\section{Minimum wafer spacing for a radial uniformity tolerance}

In a hot-wall batch reactor the wafers stand face to face across the tube axis. Germane enters each gap at the wafer rims, diffuses inward and is consumed on the faces. The concentration therefore falls from edge to centre, and the growth rate falls with it. This section derives the smallest gap that keeps the fall within a prescribed tolerance.

\subsection{Premises and conventions}

Two neighbouring wafers of radius $R$ are coaxial, and their facing surfaces are separated by a gap $d$. The gap is measured from surface to surface, so that the pitch of the stack is $d+t_w$ for wafers of thickness $t_w$. The radial coordinate $r$ runs from the axis to the rim. The following premises hold.

\begin{enumerate}
\item The state is steady and axisymmetric, with uniform temperature $T$ and pressure $p$. The total number density $n=p/(k_BT)$ is then uniform.
\item Germane is consumed by the overall surface reaction
\begin{equation}
\mathrm{GeH_4}\rightarrow \mathrm{Ge(s)}+2\,\mathrm{H_2},
\end{equation}
and no reaction takes place in the gas.
\item Both facing surfaces react. Each consumes $kC$ molecules per unit area and time, where $C$ is the number density of germane at the surface and $k$ is a uniform rate constant with the dimension of a velocity.
\item No flow is forced through the gap. Germane moves by diffusion in hydrogen with the coefficient $D$ of the unbounded gas, which presupposes that molecules are scattered by the gas much more often than by the wafer faces.
\item The mole fraction $x=C/n$ is small compared with 1.
\item The concentration is nearly uniform across the gap, which requires $kd/D\ll 1$. It has the value $C_R$ all around the rim.
\end{enumerate}

If $v_{\mathrm{Ge}}$ is the volume of the film per germanium atom, the growth rate is $G(r)=v_{\mathrm{Ge}}\,kC(r)$. The nonuniformity is defined as the edge-to-centre difference divided by the edge rate,
\begin{equation}
\delta=\frac{G(R)-G(0)}{G(R)}=1-\frac{C(0)}{C_R}.
\label{eq:delta}
\end{equation}
The requirement is $\delta\le\varepsilon$, with a tolerance $\varepsilon$ between 0 and 1.

\subsection{The radial flux in a dilute mixture}

Let $J$ and $J_H$ be the outward radial fluxes of germane and hydrogen. In the steady state, the net inflow of germane into the cylinder of radius $r$ equals its consumption inside, and for each molecule consumed a net two hydrogen molecules leave. Hence $J_H=-2J$. The flux of germane is the sum of its share in the total molecular flux and its diffusion relative to that flux:
\begin{equation}
J=x(J+J_H)-nD\frac{dx}{dr}=-xJ-nD\frac{dx}{dr}.
\end{equation}
Solving for $J$ gives
\begin{equation}
J=-\frac{nD}{1+x}\frac{dx}{dr}.
\label{eq:stefan}
\end{equation}
By premise 5 the denominator is replaced by 1, and with $C=nx$ the flux becomes
\begin{equation}
J=-D\frac{dC}{dr}.
\label{eq:fick}
\end{equation}

\subsection{Balance over a ring}

The inward flow of germane through a cylindrical surface of radius $r$ and height $d$ is
\begin{equation}
W(r)=2\pi r d\,D\frac{dC}{dr}.
\label{eq:flow}
\end{equation}
A ring between $r$ and $r+dr$ is bounded by two reacting areas, each equal to $2\pi r\,dr$. The flow that enters the ring from outside exceeds the flow that leaves it toward the axis by the consumption on these areas:
\begin{equation}
W(r+dr)-W(r)=2\,(2\pi r\,dr)\,kC .
\end{equation}
Division by $2\pi r d\,D\,dr$ yields
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{dC}{dr}\right)=\frac{2k}{Dd}\,C .
\label{eq:balance}
\end{equation}
The factor 2 counts the two reacting faces.

\subsection{Concentration profile}

Define the dimensionless number
\begin{equation}
\phi^2=\frac{2kR^2}{Dd}.
\label{eq:phi}
\end{equation}
Equation \eqref{eq:balance} is the modified Bessel equation of order zero in the variable $\phi r/R$. Its general solution combines $I_0(\phi r/R)$ and $K_0(\phi r/R)$. The second function diverges logarithmically at the axis and is excluded because $C$ is finite there. The rim value fixes the remaining constant:
\begin{equation}
\frac{C(r)}{C_R}=\frac{I_0(\phi r/R)}{I_0(\phi)} .
\label{eq:profile}
\end{equation}
Since $I_0(0)=1$, the nonuniformity is
\begin{equation}
\delta=1-\frac{1}{I_0(\phi)} .
\label{eq:exact}
\end{equation}

\subsection{Weak depletion and the minimum gap}

Let
\begin{equation}
u=\frac{\phi^2}{4}=\frac{kR^2}{2Dd}.
\label{eq:u}
\end{equation}
The power series of the Bessel function is
\begin{equation}
I_0(\phi)=\sum_{m=0}^{\infty}\frac{u^m}{(m!)^2}=1+u+\frac{u^2}{4}+\dots
\end{equation}
Inserting it in \eqref{eq:exact} and expanding the reciprocal gives
\begin{equation}
\delta=1-\left[1-\left(u+\frac{u^2}{4}\right)+u^2+\dots\right]
=u-\frac{3}{4}u^2+O(u^3).
\label{eq:series}
\end{equation}
Weak depletion means $u\ll1$. To leading order,
\begin{equation}
\delta\simeq\frac{kR^2}{2Dd}.
\label{eq:weak}
\end{equation}
Setting this equal to the tolerance gives the minimum gap to leading order in $\varepsilon$:
\begin{equation}
\boxed{\,d_0=\frac{kR^2}{2D\varepsilon}\,}
\label{eq:dmin}
\end{equation}

The next order shows how $d_0$ is related to the minimum gap $d_\varepsilon$ that follows from \eqref{eq:exact}. The function $I_0(\phi)$ increases with $\phi$, so $\delta$ increases with $u$ and decreases with $d$. The condition $\delta\le\varepsilon$ is therefore equivalent to $d\ge d_\varepsilon$, where $d_\varepsilon$ is the gap at which $\delta=\varepsilon$. Inverting \eqref{eq:series} at $\delta=\varepsilon$ gives
\begin{equation}
u_\varepsilon=\varepsilon+\frac{3}{4}\varepsilon^2+O(\varepsilon^3),
\end{equation}
and hence
\begin{equation}
d_\varepsilon=\frac{kR^2}{2Du_\varepsilon}
=d_0\left[1-\frac{3}{4}\varepsilon+O(\varepsilon^2)\right].
\label{eq:corrected}
\end{equation}

\subsection{The leading-order gap is sufficient}

The gap $d_0$ satisfies the tolerance even when depletion is not weak. To prove this, integrate \eqref{eq:balance} once from the axis:
\begin{equation}
r\frac{dC}{dr}=\frac{2k}{Dd}\int_0^r C(r')\,r'\,dr' .
\label{eq:first}
\end{equation}
The right-hand side is positive for $r>0$, so $C$ increases toward the rim and $C(r')\le C_R$. Replacing $C(r')$ by $C_R$ gives the bound
\begin{equation}
\frac{dC}{dr}\le\frac{kC_R}{Dd}\,r .
\end{equation}
A second integration, from 0 to $R$, gives
\begin{equation}
\delta=\frac{C_R-C(0)}{C_R}\le\frac{kR^2}{2Dd}.
\label{eq:bound}
\end{equation}
Thus $d\ge d_0$ ensures $\delta\le\varepsilon$.

The exact nonuniformity lies below the leading-order line for all $u>0$ shown, and the distance between them widens as depletion grows. Plotted are \eqref{eq:exact} and \eqref{eq:weak} against $u=kR^2/(2Dd)$, the only parameter on which they depend; at fixed $k$, $R$ and $D$, a narrower gap lies further to the right. At $u=1$ the exact value is 0.561, where the leading order gives 1.

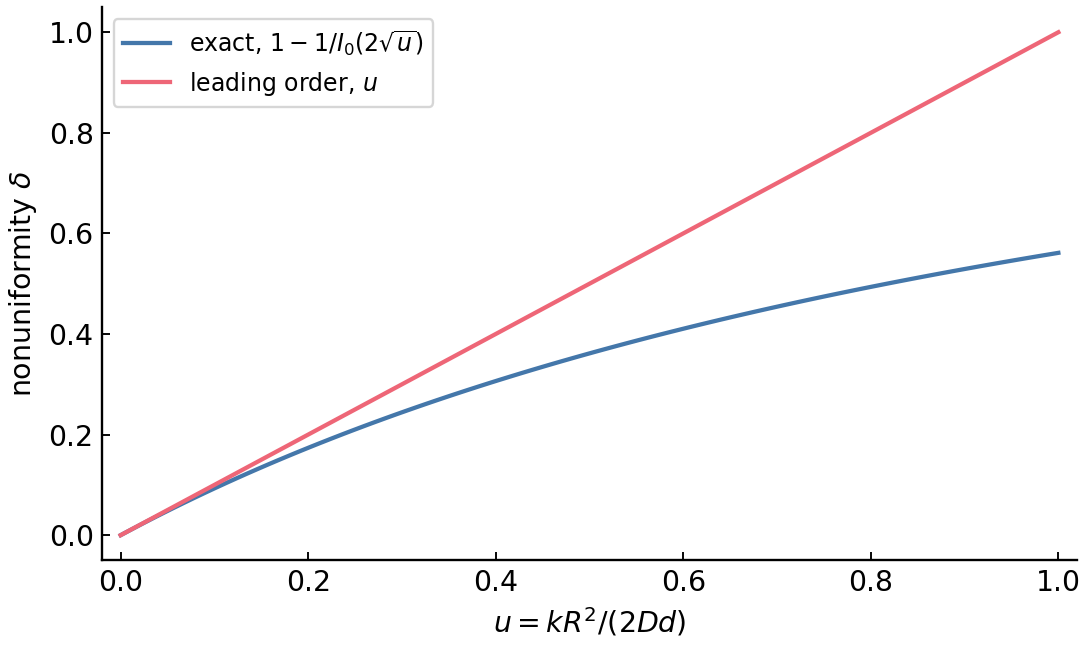

The same argument controls the factor $1+x$ dropped from \eqref{eq:stefan}. If it is retained, the concentration gradient produced by a given flux is larger by $1+x$, which does not exceed $1+x_R$, where $x_R=C_R/n$. The bound becomes
\begin{equation}
\delta\le(1+x_R)\frac{kR^2}{2Dd},
\label{eq:dilutebound}
\end{equation}
so a gap $(1+x_R)d_0$ is sufficient at finite dilution.

\subsection{Variation across the gap}

Premise 6 can be tested with a solution of the diffusion equation in both coordinates. Let $z$ be measured from the midplane, so that the faces lie at $z=\pm d/2$. The function
\begin{equation}
C(r,z)=A\,I_0(\kappa r)\cos(\kappa z)
\label{eq:mode}
\end{equation}
satisfies $\nabla^2C=0$, because its radial part contributes $+\kappa^2C$ and its transverse part $-\kappa^2C$. At the upper face the diffusive flux equals the consumption, $-D\,\partial C/\partial z=kC$, which requires
\begin{equation}
\kappa\tan\frac{\kappa d}{2}=\frac{k}{D}.
\label{eq:kappa}
\end{equation}
The lower face gives the same condition by symmetry. This solution belongs to a rim concentration proportional to $\cos(\kappa z)$.

With $y=\kappa d/2$ and $b=kd/(2D)$, condition \eqref{eq:kappa} reads $y\tan y=b$. For small $b$ the expansion $y^2+y^4/3+\dots=b$ gives $y^2=b-b^2/3+\dots$, or
\begin{equation}
\kappa^2=\frac{2k}{Dd}\left[1-\frac{kd}{6D}+\dots\right].
\end{equation}
The leading term is the coefficient in \eqref{eq:balance}. The relative drop from midplane to face is
\begin{equation}
1-\cos\frac{\kappa d}{2}\simeq\frac{y^2}{2}\simeq\frac{kd}{4D}.
\label{eq:transverse}
\end{equation}
At $d=d_0$, equation \eqref{eq:dmin} gives $k/D=2\varepsilon d_0/R^2$, and the transverse drop becomes $\varepsilon d_0^2/(2R^2)$. It is smaller than the radial tolerance by the factor $d_0^2/(2R^2)$.

\subsection{Scaling}

At fixed $k$, $D$ and $\varepsilon$, equation \eqref{eq:dmin} gives $d_0\propto R^2$. The gap grows as the square of the wafer diameter: a diameter larger by the factor $3/2$ needs a gap larger by the factor $9/4$. The pitch $d_0+t_w$ does not follow this law, because the wafer thickness is added to the gap.

The pressure enters through $D$. For rigid spheres, the first-order Chapman--Enskog result for a dilute binary gas is
\begin{equation}
D=\frac{3}{8n\sigma^2}\sqrt{\frac{k_BT}{2\pi\mu}},\qquad
n=\frac{p}{k_BT},\qquad
\mu=\frac{m_1m_2}{m_1+m_2},
\label{eq:ce}
\end{equation}
where $\sigma$ is the distance between the centres of unlike molecules at contact, and $m_1$ and $m_2$ are the masses of germane and hydrogen molecules. At fixed temperature $D\propto1/p$. If $k$ is also fixed, the minimum gap is proportional to pressure.

\subsection{Numerical illustration: germane in hydrogen}

Consider a model batch at $p=1$ Torr and $T=700$ K, with wafers of radius $R=100$ mm and thickness $t_w=0.725$ mm. The rim mole fraction of germane is $x_R=0.01$, and the tolerance is $\varepsilon=0.01$. The molecular masses are $m_1=76.66$ amu and $m_2=2.016$ amu. The contact distance $\sigma=0.35$ nm and the surface rate constant $k=4$ mm/s are assumed parameters, so the resulting gap is a property of this model.

The reduced mass is $\mu=1.96$ amu, and \eqref{eq:ce} gives $D=0.152$ m$^2$/s. The minimum gap to leading order is
\begin{equation}
d_0=\frac{kR^2}{2D\varepsilon}=13.1\ \mathrm{mm}.
\end{equation}
The corresponding pitch is $13.8$ mm.

The premises can now be checked:
\begin{itemize}
\item \emph{Weak depletion.} At $d=d_0$ one has $\phi=2\sqrt{\varepsilon}=0.200$, and \eqref{eq:exact} gives $\delta=0.009926$, which lies below the tolerance. Solving \eqref{eq:exact} for $\delta=\varepsilon$ gives $d_\varepsilon=13.03$ mm, compared with $d_0=13.12$ mm.
\item \emph{Dilution.} By \eqref{eq:dilutebound}, a gap of $(1+x_R)d_0=13.26$ mm is sufficient when the factor $1+x$ is retained.
\item \emph{Uniformity across the gap.} The transverse drop \eqref{eq:transverse} is 86.1 parts per million.
\item \emph{Scattering by the gas.} With the mean thermal speed $\bar v=\sqrt{8k_BT/(\pi m_1)}$ of germane, the relation $D=\ell\bar v/3$ defines a transport length $\ell=3D/\bar v=1.04$ mm. It is less than one tenth of $d_0$.
\end{itemize}

For this model, a surface-to-surface gap of about $13.1$ mm therefore holds the edge-to-centre difference in growth rate to the prescribed fraction $\varepsilon=0.01$ of the edge rate.